\section{Row-dependent error from parasitic light sensitivity}

In a global-shutter sensor all photodiodes are exposed together for a time $T$. At $t=0$ every photodiode passes its charge to a freshly reset storage node in its own pixel, and the rows are then read one after another. Row $n=0,1,\dots,N-1$, counted in reading order with $N\ge 2$, is sampled at $t_n=t_0+n\,t_{\mathrm{row}}$, where $t_{\mathrm{row}}>0$.

The light stays on during readout, and the storage node collects photoelectrons at a fraction $\varepsilon$ of the photodiode rate $r$. This fraction includes carriers generated deep in the silicon that diffuse to the node. The premises are a static, uniform scene, complete and instantaneous transfer, prompt collection, linear response without saturation, and the same $\varepsilon$ in every pixel. The relative parasitic signal $\delta_n$ is the charge added during storage divided by the transferred charge $rT$.

The setting is imaging at 850 nm with a given $\varepsilon$ of 5 × 10⁻⁴. The model sensor has these assumed parameters: $T$ = 1 ms, $t_0$ = 0.05 ms, $t_{\mathrm{row}}$ = 0.01 ms and $N$ = 1000.

\subsection{Wrong attempt: do not use}

We want the error in the last row. Its storage time is taken as the average over the frame:
\begin{equation}
t_{N-1}=\frac{1}{N}\sum_{n=0}^{N-1}\left(t_0+n\,t_{\mathrm{row}}\right)
=t_0+\frac{N-1}{2}\,t_{\mathrm{row}} .
\label{eq:pls-slip}
\end{equation}
The storage node collects charge at the rate $\varepsilon r$ for this time, so
\begin{equation}
\delta_{N-1}=\frac{\varepsilon}{T}\left(t_0+\frac{N-1}{2}\,t_{\mathrm{row}}\right).
\label{eq:pls-wrong}
\end{equation}
Wrong answer: the last row carries a parasitic signal of 0.252 \%.

\subsection{The symptom}

Take two rows and $t_0=0$. The second row is sampled at $t_{\mathrm{row}}$, but the attempt gives it a storage time of $t_{\mathrm{row}}/2$. It stops counting light halfway through the wait.

\subsection{The faulty line}

The first equality in Eq.~(\ref{eq:pls-slip}) is false. Its right-hand side is the frame average $\bar t$, whereas the last row waits until its own sampling time. The sum itself is correct, so Eq.~(\ref{eq:pls-wrong}) gives the frame-average error $\bar\delta=\varepsilon\bar t/T$.

\subsection{Mended derivation}

Integrate the parasitic rate up to the sampling time of row $n$:
\begin{equation}
\delta_n=\frac{1}{rT}\int_0^{t_n}\varepsilon r\,dt
=\frac{\varepsilon\left(t_0+n\,t_{\mathrm{row}}\right)}{T}.
\label{eq:pls-ramp}
\end{equation}
The rate $r$ cancels. Each row adds $\varepsilon t_{\mathrm{row}}/T>0$ to the error of the row before, so the error is a linear ramp with its maximum in the last row:
\begin{equation}
\delta_{N-1}=\frac{\varepsilon\left[t_0+(N-1)\,t_{\mathrm{row}}\right]}{T}.
\label{eq:pls-last}
\end{equation}
For the model sensor this is 0.502 \%.

\subsection{Size of the error}

Subtracting the frame average from Eq.~(\ref{eq:pls-last}) gives the shortfall of the wrong answer:
\begin{equation}
\delta_{N-1}-\bar\delta=\frac{\varepsilon\,(N-1)\,t_{\mathrm{row}}}{2T}.
\label{eq:pls-gap}
\end{equation}
Here it is 0.250 \% of the transferred signal. The attempt therefore misses 49.8 \% of the parasitic signal in the last row.

Row number $n$ runs over the whole frame in the plot of $\delta_n$ from Eq.~(\ref{eq:pls-ramp}), with $\varepsilon$ = 5 × 10⁻⁴, $T$ = 1 ms, $t_0$ = 0.05 ms and $t_{\mathrm{row}}$ = 0.01 ms held fixed. The ramp crosses the frame average $\bar\delta$, marked by the horizontal line, in the middle of the frame, and in the last row it stands above that line by the shortfall of Eq.~(\ref{eq:pls-gap}).

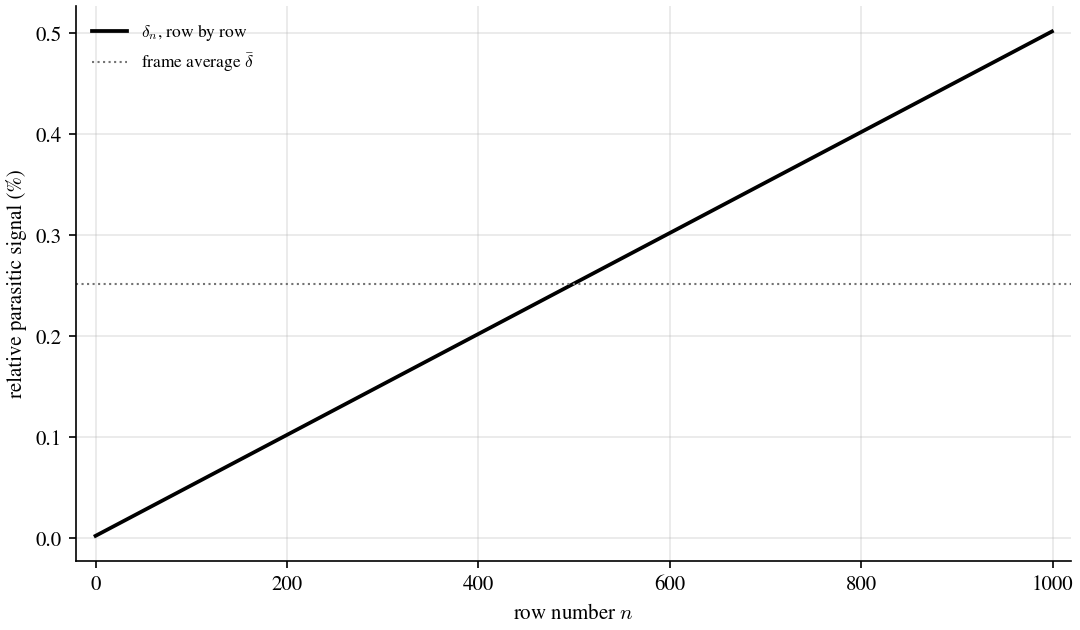

The slip also spoils a correction. If $\bar\delta\,rT$ is subtracted from every row, the last row stays too bright by the amount in Eq.~(\ref{eq:pls-gap}), and the first row becomes too dark by the same amount. Subtract $\delta_n\,rT$ row by row instead.